\section{Thickness profile across a density-step test mask}

\subsection{Premises and thickness law}

A trench-isolation oxide is polished with a ceria slurry, and polishing stops before any nitride is exposed. The mask has raised-area fraction $r_1$ for $x<0$ and $r_2$ for $x>0$, with $0<r_1,r_2<1$ and $r_1\neq r_2$. The effective density $\rho(x)$ is this fraction averaged with a normalised planarisation kernel. The oxide thickness $z$ is measured upwards from the top plane of the nitride. It starts at $z_0$ on raised areas, which stand a height $z_1$ above the oxide in the trenches.

The model assumes Preston's law with blanket rate $K$, and a pad that touches the trench oxide when the local step has vanished, not earlier. Raised areas then carry the whole load and polish at $K/\rho$. The step disappears at time $\rho z_1/K$, and the rate is $K$ from then on. After local planarisation,
\begin{equation}
z(x,t)=z_0-z_1-Kt+z_1\rho(x).
\label{eq:thickness}
\end{equation}
This holds along the whole profile if $Kt\ge z_1\max(r_1,r_2)$ and $z>0$.

The kernel is assumed to be an isotropic Gaussian of standard deviation $s$ along each axis. Integration along the boundary leaves a one-dimensional Gaussian, so that
\begin{align}
\rho(x)&=r_2\int_{-\infty}^{x}\frac{e^{-u^2/2s^2}}{\sqrt{2\pi}\,s}\,du
+r_1\int_{x}^{\infty}\frac{e^{-u^2/2s^2}}{\sqrt{2\pi}\,s}\,du \nonumber\\
&=\frac{r_1+r_2}{2}+\frac{r_2-r_1}{2}\,
\operatorname{erf}\!\left(\frac{x}{\sqrt2\,s}\right).
\label{eq:density}
\end{align}

The exercise prescribes $z_0=750$~nm, $z_1=400$~nm, $r_1=0.2$, $r_2=0.8$ and a polishing time of 110~s. The blanket rate is assumed to be 3~nm/s. The maximum thickness slope read from the profile is $g=80$~nm/mm. The standard deviation $s$ is sought.

\subsection{A wrong attempt}

\textbf{This attempt is wrong.} Take a uniform square window of full width $L$, with two sides parallel to the boundary, and call $L$ the planarisation length. For $|x|<L/2$ its effective density is
\begin{equation}
\rho_{\rm sq}(x)=\frac{r_1+r_2}{2}+(r_2-r_1)\frac{x}{L}.
\label{eq:square}
\end{equation}
The slope of the thickness is therefore $z_1|r_2-r_1|/L$ in magnitude, and the reading gives
\begin{equation}
L=\frac{z_1|r_2-r_1|}{g}=3\ \text{mm}.
\label{eq:length}
\end{equation}
The planarisation length is now entered in the Gaussian model:
\begin{equation}
s=L=3\ \text{mm}\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}

\subsection{Symptom}

The result fails to return the reading from which it came. With $s=L$, equations \eqref{eq:thickness} and \eqref{eq:density} give a slope at the boundary of magnitude
\begin{equation}
\frac{z_1|r_2-r_1|}{\sqrt{2\pi}\,L}=\frac{g}{\sqrt{2\pi}}
=31.9\ \text{nm/mm},
\end{equation}
whereas the reading is 80~nm/mm.

\subsection{The faulty line}

Equation \eqref{eq:length} is correct for the square window. The fault is equation \eqref{eq:slip}: $L$ is the full width of a uniform weight, while $s$ is the root-mean-square distance along $x$ of a Gaussian weight.

Equating the two standard deviations does not repair it. The square window has variance $L^2/12$ along $x$, and $s=L/\sqrt{12}$ would give a maximum slope of $g\sqrt{6/\pi}$, or 111~nm/mm. The conversion has to preserve the quantity that was read, which is the slope.

\subsection{Mended derivation}

Differentiating equation \eqref{eq:thickness} with the density \eqref{eq:density} gives
\begin{equation}
\frac{\partial z}{\partial x}
=\frac{z_1(r_2-r_1)}{\sqrt{2\pi}\,s}\,e^{-x^2/2s^2}.
\end{equation}
The exponential is largest at $x=0$, so
\begin{equation}
g=\frac{z_1|r_2-r_1|}{\sqrt{2\pi}\,s},
\qquad
s=\frac{z_1|r_2-r_1|}{\sqrt{2\pi}\,g}
=1.20\ \text{mm}.
\label{eq:result}
\end{equation}
Neither $K$ nor $t$ enters, provided that the conditions below equation \eqref{eq:thickness} are met. The prescribed values meet them in this model.

\subsection{Size of the error}

The attempt overestimates $s$ by the factor $L/s=\sqrt{2\pi}=2.51$. The resulting thickness error, wrong minus correct, is
\begin{equation}
E(x)=\frac{z_1(r_2-r_1)}{2}
\left[\operatorname{erf}\!\left(\frac{x}{\sqrt2\,L}\right)
-\operatorname{erf}\!\left(\frac{x}{\sqrt2\,s}\right)\right].
\end{equation}
It vanishes at the boundary and far from it. Setting $E'(x)=0$ requires $e^{-x^2/2s^2}/s=e^{-x^2/2L^2}/L$. With $L=\sqrt{2\pi}\,s$, the largest error lies at $x=\pm x_*$, where
\begin{equation}
x_*=s\sqrt{\frac{\ln(2\pi)}{1-1/(2\pi)}}=1.77\ \text{mm}.
\end{equation}

There $|E|=49.9$~nm. At $x=-x_*$, on the low-density side, the wrong profile leaves 167~nm of oxide above the nitride plane, and the correct one leaves 117~nm. At the blanket rate, the wrong profile puts nitride exposure at this point 55.5~s away instead of 38.9~s, which is 16.6~s too late.

The two thickness profiles cross at the mask boundary, where the correct one is steeper, and approach each other again far from it. They are drawn from equations \eqref{eq:thickness} and \eqref{eq:density} for $s=1.20$~mm (correct) and $s=L=3$~mm (wrong), with the prescribed mask and oxide values, after 110~s of polishing at $K=3$~nm/s. At the marked position $x=-x_*$ the wrong profile lies above the correct one by the largest error.

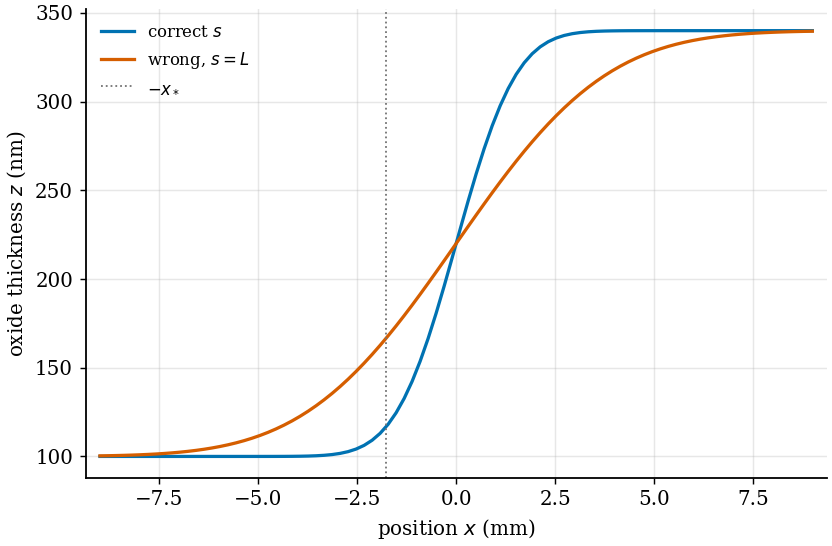

